# Effective resistance of a distributed gate electrode

A gate finger is a resistor and a capacitor plate at the same time. Current that enters at a contact leaves the electrode little by little, as displacement current through the gate dielectric. We seek the single resistance $R_g$ that, in series with the total gate capacitance, absorbs the same power at low frequency and produces the same thermal noise as the distributed electrode.

## 1. Premises and conventions

The gate length $L$ is measured from source to drain. The finger extends a distance $W$, the gate width, at right angles to that direction, and the gate current flows along $W$. Position along the finger is written $\xi=x/W$, with $0\le\xi\le1$.

1. **Uniform electrode.** The finger has end-to-end resistance $R$, spread evenly, so a slice $d\xi$ has resistance $R\,d\xi$. Each cross-section is an equipotential. The model contains no inductance.
2. **Uniform, lossless capacitance.** A slice has capacitance $C\,d\xi$ to the source, drain, channel and body, which together form the small-signal ground. No current leaks through the dielectric.
3. **Ideal contacts.** The contacts and the wires that join them have no resistance. When both ends are contacted, both are tied to the same gate terminal.
4. **Linear, local transistor action.** A slice at small-signal voltage $V(\xi)$ adds $y_mV(\xi)\,d\xi$ to the short-circuit drain current. The transadmittance $y_m$ is nonzero and independent of position.
5. **Thermal noise.** The electrode is at a uniform temperature $T$ and carries no direct current. At frequencies $f$ with $hf\ll k_BT$, Nyquist's theorem gives each slice a series noise voltage of one-sided spectral density $4k_BTR\,d\xi$. Different slices are uncorrelated.

Signals are peak-amplitude phasors with time dependence $e^{j\omega t}$, where $\omega=2\pi f$ and $j^2=-1$. The current $I(\xi)$ in the electrode is positive toward increasing $\xi$. The gate terminal has voltage $V_g$ and takes in current $I_g$, so the input impedance is $Z=V_g/I_g$.

## 2. The equations of the finger

> **Predict.** Across one slice, what makes the voltage change, and what makes the current change? Write one equation for each.

Ohm's law gives a voltage drop $IR\,d\xi$ across the slice. Charge conservation reduces the current by the amount $j\omega CV\,d\xi$ that flows into the capacitance of the slice. Therefore

$$\frac{dV}{d\xi}=-RI,\qquad \frac{dI}{d\xi}=-j\omega CV. \tag{1}$$

Differentiate the first equation and insert the second:

$$\frac{d^2V}{d\xi^2}=\theta^2V,\qquad \theta^2=ju,\qquad u=\omega RC. \tag{2}$$

The dimensionless frequency $u$ fixes the shape of the voltage profile. From here on, "low frequency" means $u\ll1$. The results below are even in $\theta$, so either square root may be taken.

The terminal current is what enters at the left end minus what leaves at the right end, $I_g=I(0)-I(1)$. This covers both arrangements of contacts, since $I(1)=0$ at an open end. Integrating the second of equations (1) along the finger, and doing the same with premise 4, gives

$$I_g=j\omega C\,\bar V,\qquad i_d=y_m\bar V,\qquad \bar V=\int_0^1V\,d\xi. \tag{3}$$

The gate current $I_g$ and the drain current $i_d$ are thus both proportional to the mean voltage $\bar V$ of the electrode.

## 3. Contact at one end

Put the contact at $\xi=0$. The boundary conditions are $V(0)=V_g$ and $I(1)=0$, and by (1) the second means $dV/d\xi=0$ at $\xi=1$.

> **Predict.** Which combination of hyperbolic functions solves (2) and has zero slope at the open end?

It is $\cosh[\theta(1-\xi)]$. Scale it to match $V_g$ at the contact, and obtain the current from $I=-R^{-1}dV/d\xi$:

$$V(\xi)=V_g\frac{\cosh[\theta(1-\xi)]}{\cosh\theta},\qquad I(\xi)=\frac{V_g\theta}{R}\,\frac{\sinh[\theta(1-\xi)]}{\cosh\theta}. \tag{4}$$

The terminal current is $I_g=I(0)=(V_g\theta/R)\tanh\theta$. The input impedance with one contact is then

$$Z_1=R\,\frac{\coth\theta}{\theta}. \tag{5}$$

> **Predict.** The average resistance between the contact and a point of the finger is $R/2$. Will the real part of $Z_1$ at low frequency be larger than this, equal to it, or smaller?

To decide, expand $\theta\coth\theta=1+a_1\theta^2+a_2\theta^4+a_3\theta^6+\dots$. This series multiplied by the series of $\sinh\theta/\theta$ must equal the series of $\cosh\theta$. Matching the powers $\theta^2$, $\theta^4$ and $\theta^6$ gives

$$a_1+\frac1{3!}=\frac1{2!},\qquad a_2+\frac{a_1}{3!}+\frac1{5!}=\frac1{4!},\qquad a_3+\frac{a_2}{3!}+\frac{a_1}{5!}+\frac1{7!}=\frac1{6!}.$$

Solving in turn, $a_1=1/3$, $a_2=-1/45$ and $a_3=2/945$. The poles of $\theta\coth\theta$ nearest the origin lie at $\theta=\pm j\pi$, so the series converges for $u<\pi^2$. Multiply it by $R/\theta^2=1/(j\omega C)$ and put $\theta^2=ju$:

$$Z_1=\frac1{j\omega C}+\frac R3-j\frac{uR}{45}-\frac{2u^2R}{945}+\dots \tag{6}$$

The first term is the impedance of the whole gate capacitance. The second is a resistance independent of frequency, and the remaining terms vanish as $u\to0$. Define $R_g$ as the low-frequency limit of $\operatorname{Re}Z$. Then

$$R_g=\frac R3,\qquad \operatorname{Re}Z_1=\frac R3\left(1-\frac{2u^2}{315}+\dots\right). \tag{7}$$

The answer is smaller than $R/2$. Section 5 traces the factor to the way the current is distributed.

## 4. Contacts at both ends

The boundary conditions are now $V(0)=V(1)=V_g$.

> **Predict.** Does the second contact divide the effective resistance by two or by four? Consider the current at the midpoint before you answer.

The solution of (2) that meets both conditions is symmetric about $\xi=1/2$:

$$V(\xi)=V_g\frac{\cosh[\theta(\tfrac12-\xi)]}{\cosh(\theta/2)},\qquad I(\xi)=\frac{V_g\theta}{R}\,\frac{\sinh[\theta(\tfrac12-\xi)]}{\cosh(\theta/2)}. \tag{8}$$

The two contacts feed equal currents into the finger, so $I_g=I(0)-I(1)=(2V_g\theta/R)\tanh(\theta/2)$ and

$$Z_2=R\,\frac{\coth(\theta/2)}{2\theta}. \tag{9}$$

The current (8) vanishes at the midpoint, so the finger can be cut there without changing any voltage or current. Each half is a finger contacted at one end, with resistance $R/2$, capacitance $C/2$ and dimensionless frequency $u/4$. The two halves are in parallel. Make these replacements in (6) and divide by two:

$$Z_2=\frac1{j\omega C}+\frac R{12}-j\frac{uR}{720}+\dots \tag{10}$$

The same replacements in (7) give

$$R_g=\frac R{12},\qquad \operatorname{Re}Z_2=\frac R{12}\left(1-\frac{u^2}{2520}+\dots\right). \tag{11}$$

The resistance falls by four. One factor of two comes from halving the path, and the other from placing two paths in parallel.

## 5. The input loss

> **Predict.** Joule heating is quadratic in the current. If a slice carries a fraction $w$ of the terminal current, with what weight does its resistance enter $\operatorname{Re}Z$?

Let an asterisk denote the complex conjugate. The product rule and equations (1) give

$$\frac{d}{d\xi}\left(VI^*\right)=-R|I|^2+j\omega C|V|^2.$$

Integrate from $0$ to $1$. At a contacted end $V=V_g$, and at an open end $I=0$, so in both arrangements the left side integrates to $-V_gI_g^*$. Hence

$$V_gI_g^*=R\int_0^1|I|^2d\xi-j\omega C\int_0^1|V|^2d\xi.$$

Half the real part of this equation says that the mean power $P$ entering the terminal equals the Joule heat in the electrode. Use $V_gI_g^*=Z|I_g|^2$ and define the current fraction $w(\xi)=I(\xi)/I_g$:

$$P=\tfrac12|I_g|^2\operatorname{Re}Z,\qquad \operatorname{Re}Z=R\int_0^1|w(\xi)|^2d\xi. \tag{12}$$

The weight is $|w|^2$. From (4) and (8), the fractions for one and two contacts, and their limits as $u\to0$, are

$$w_1=\frac{\sinh[\theta(1-\xi)]}{\sinh\theta}\to1-\xi,\qquad w_2=\frac{\sinh[\theta(\frac12-\xi)]}{2\sinh(\theta/2)}\to\frac12-\xi. \tag{13}$$

The limits are straight lines because at low frequency the electrode is nearly an equipotential, so equal slices draw equal charging currents. Their squares integrate to

$$\int_0^1(1-\xi)^2d\xi=\frac13,\qquad \int_0^1\left(\tfrac12-\xi\right)^2d\xi=\frac1{12}. \tag{14}$$

This reproduces (7) and (11). The guess $R/2$ amounts to averaging $1-\xi$, whereas the loss requires the average of its square.

To leading order in $u$, the terminal current has magnitude $\omega C|V_g|$, and the low-frequency input loss becomes

$$P\simeq\tfrac12\,\omega^2C^2R_g|V_g|^2. \tag{15}$$

## 6. The thermal noise

The equivalent input noise is the voltage that, placed in series with the gate terminal of a noiseless finger, produces the same gate and drain currents as the noise sources inside the electrode. The equations are linear, so we can treat one source at a time.

Ground the gate terminal. Insert a small voltage source $e$ in the electrode at $\xi=s$, with polarity such that the potential steps up by $e$ toward increasing $\xi$.

> **Predict.** At low frequency, by how much does this source shift the mean voltage $\bar V$? Try one contact first, then two.

With one contact, no current flows in the limit $\omega\to0$. The part between the contact and the source stays at zero, and the part beyond the source rises by $e$. The mean is $\bar V=e(1-s)$.

With two contacts, the finger and the wire form a closed loop, which carries the current $e/R$. The voltage is $-e\xi$ before the source and $e(1-\xi)$ after it. Its mean is

$$\bar V=-e\,\frac{s^2}{2}+e\,\frac{(1-s)^2}{2}=e\left(\tfrac12-s\right).$$

In both cases the factor that multiplies $e$ is the low-frequency current fraction (13), taken at the position of the source.

> **Predict.** Does the equality between noise weight and current fraction survive when $u$ is not small?

It does, and equations (1) prove it. Let $V_n$ and $I_n$ be the voltage and current produced by the source, with the terminal grounded. With $\delta$ the Dirac delta function, they obey

$$\frac{dV_n}{d\xi}=-RI_n+e\,\delta(\xi-s),\qquad \frac{dI_n}{d\xi}=-j\omega CV_n. \tag{16}$$

Let $V$ and $I$ be the driven solution, (4) or (8), at the same frequency. Differentiate the combination $VI_n-V_nI$ using (1) and (16). The two terms in $RII_n$ cancel, and so do the two terms in $j\omega CVV_n$, leaving

$$\frac{d}{d\xi}\left(VI_n-V_nI\right)=-e\,I(s)\,\delta(\xi-s).$$

Integrate along the finger. At a contacted end $V=V_g$ and $V_n=0$, while at an open end $I=I_n=0$. The left side therefore gives $-V_gI_{g,n}$, where $I_{g,n}=I_n(0)-I_n(1)$ is the terminal current caused by the source. The right side gives $-eI(s)$. Thus $I_{g,n}=eI(s)/V_g$, and the terminal voltage that would drive this same current is

$$v_{\rm eq}=ZI_{g,n}=e\,\frac{I(s)}{I_g}=e\,w(s). \tag{17}$$

The source leaves the current equation unchanged, so (3) still holds. A voltage that reproduces the gate current therefore reproduces $\bar V$ and the drain current as well. By superposition, a finger with terminal voltage $V_g$ and the internal source takes in the current $(V_g+v_{\rm eq})/Z$. Hence $v_{\rm eq}$ acts in series with the terminal, whatever circuit drives the gate.

> **Predict.** Every slice holds such a source. Should you add their amplitudes or their spectral densities?

The sources are uncorrelated by premise 5, so their spectral densities add, each multiplied by $|w|^2$. The spectral density of the equivalent input noise voltage is

$$S_v=4k_BTR\int_0^1|w(s)|^2ds=4k_BT\operatorname{Re}Z, \tag{18}$$

where the last step uses (12). Loss and noise are governed by the same integral at every frequency for which the premises hold. For $u\ll1$, equation (18) becomes $S_v=4k_BTR_g$, with $R_g=R/3$ for one contact and $R_g=R/12$ for two.

The plot below shows $\operatorname{Re}Z/R$ from the full impedances (5) and (9) against $u$; by (18) it is also the noise density in units of $4k_BTR$. Both curves stay close to their low-frequency values $1/3$ and $1/12$ up to $u\approx1$ and then fall below them, so at high frequency $R_g$ overestimates the equivalent input noise. With two contacts the fall sets in at four times the frequency, because each half of the finger has the dimensionless frequency $u/4$.

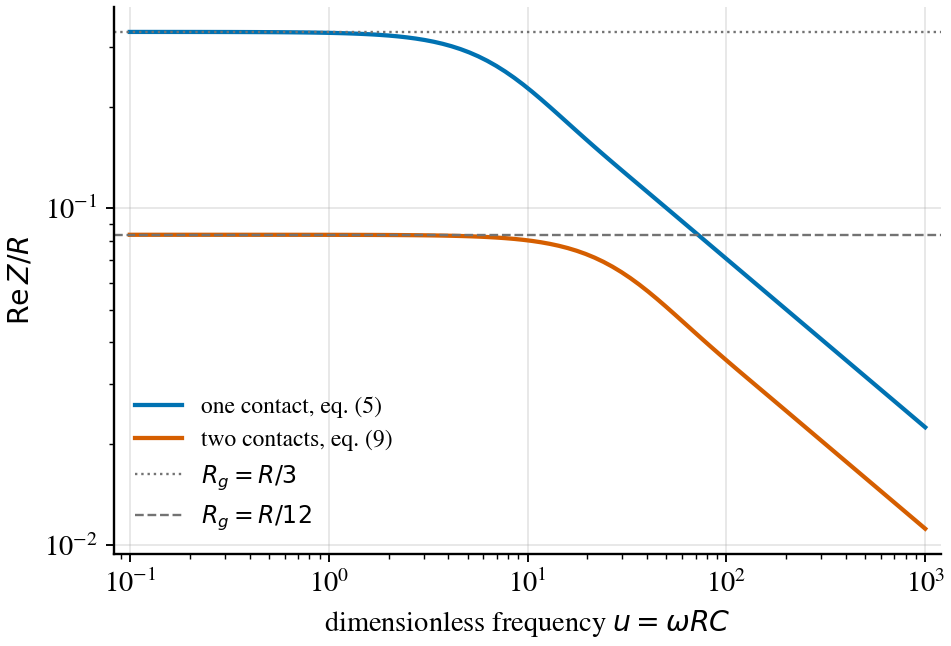

## 7. Parallel fingers

Connect $N$ identical fingers, each with resistance $R$ and capacitance $C$, to one terminal by ideal wires.

> **Predict.** There are now $N$ times as many noise sources. Does the equivalent input noise rise or fall?

All fingers have the same terminal voltage, so their currents add and the input impedance is $Z/N$. By (6) or (10), its low-frequency form is a capacitance $NC$ in series with the single-finger resistance divided by $N$.

For the noise, let finger $k$ have the equivalent source $v_k$. With the terminal grounded, the total gate current is $\sum_kv_k/Z$. One source common to all fingers drives this current if it equals the average $N^{-1}\sum_kv_k$, and by (3) it then gives the same total drain current too. The $v_k$ are uncorrelated, so their average has spectral density $NS_v/N^2=S_v/N$. The noise density falls by the same factor as the resistance.

Under premises 1 to 5, and for $\omega RC\ll1$ in each finger, one resistance thus describes both the input loss and the thermal noise of the electrode:

$$\boxed{R_g=\frac{R}{3N}\ \ \text{(one end contacted)},\qquad R_g=\frac{R}{12N}\ \ \text{(both ends contacted)}} \tag{19}$$

The noise density is $4k_BTR_g$, and the loss is (15) with $C$ replaced by the total capacitance $NC$.

> **Predict.** Keep the total gate width fixed and cut it into $N$ fingers. How does $R_g$ scale now?

In (19), $R$ is the resistance of one finger. If the undivided gate has resistance $R_t$ and capacitance $C_t$, each finger has $R=R_t/N$ and $C=C_t/N$. Then $R_g$ equals $R_t/(3N^2)$ or $R_t/(12N^2)$. The parameter $u=\omega R_tC_t/N^2$ falls by the same factor, so dividing the gate also widens the frequency range in which (19) applies.

## 8. Numerical illustration: a tungsten-filled gate

Take a model of a tungsten-filled metal gate with length $L$ = 20 nm and total width $W_t$ = 4 µm. It is at $T$ = 300 K and is driven with amplitude 10 mV at $f$ = 10 GHz. Three parameters are assumed:

- an electrode height $t_g$ = 50 nm;
- an effective resistivity $\rho$ = 400 Ω·nm for the whole cross-section $Lt_g$, fill and liner together;
- a capacitance per unit gate width $c$ = 1 fF/µm.

The results belong to this model and are not properties of tungsten.

The undivided gate has $R_t=\rho W_t/(Lt_g)$ = 1600 Ω and $C_t=cW_t$ = 4 fF. The ratio $hf/(k_BT)$ is 0.0016, which meets the condition in premise 5.

> **Predict.** Start from one finger contacted at one end, and change to 4 fingers of the same total width contacted at both ends. By what factors do $R_g$ and the noise voltage fall?

In the table, $R_g$ comes from (19). The last three columns use the full impedance $Z$ of the layout, which is (5) or (9) for one finger divided by $N$. The noise follows from (18), and the loss from (12) with $I_g=V_g/Z$.

| $N$ | Contacted ends | $u$ | $R_g$ (Ω) | $\operatorname{Re}Z$ (Ω) | $\sqrt{S_v}$ (nV/√Hz) | $P$ (pW) |
|---|---|---|---|---|---|---|
| 1 | one | 0.402 | 533.3 | 532.8 | 2.97 | 1641 |
| 1 | both | 0.402 | 133.3 | 133.3 | 1.49 | 420 |
| 4 | one | 0.0251 | 33.33 | 33.33 | 0.743 | 105 |
| 4 | both | 0.0251 | 8.333 | 8.333 | 0.372 | 26.3 |

The relative difference between $\operatorname{Re}Z$ and $R_g$ is largest in the first row. There $\operatorname{Re}Z$ lies below $R_g$ by 0.10 %, and the correction term $2u^2/315$ in (7) predicts 0.10 %.

From the first row to the last, the total width and capacitance stay the same. The effective resistance falls by the factor $4N^2$ = 64, and the low-frequency noise voltage of the electrode falls by its square root, $2N$ = 8.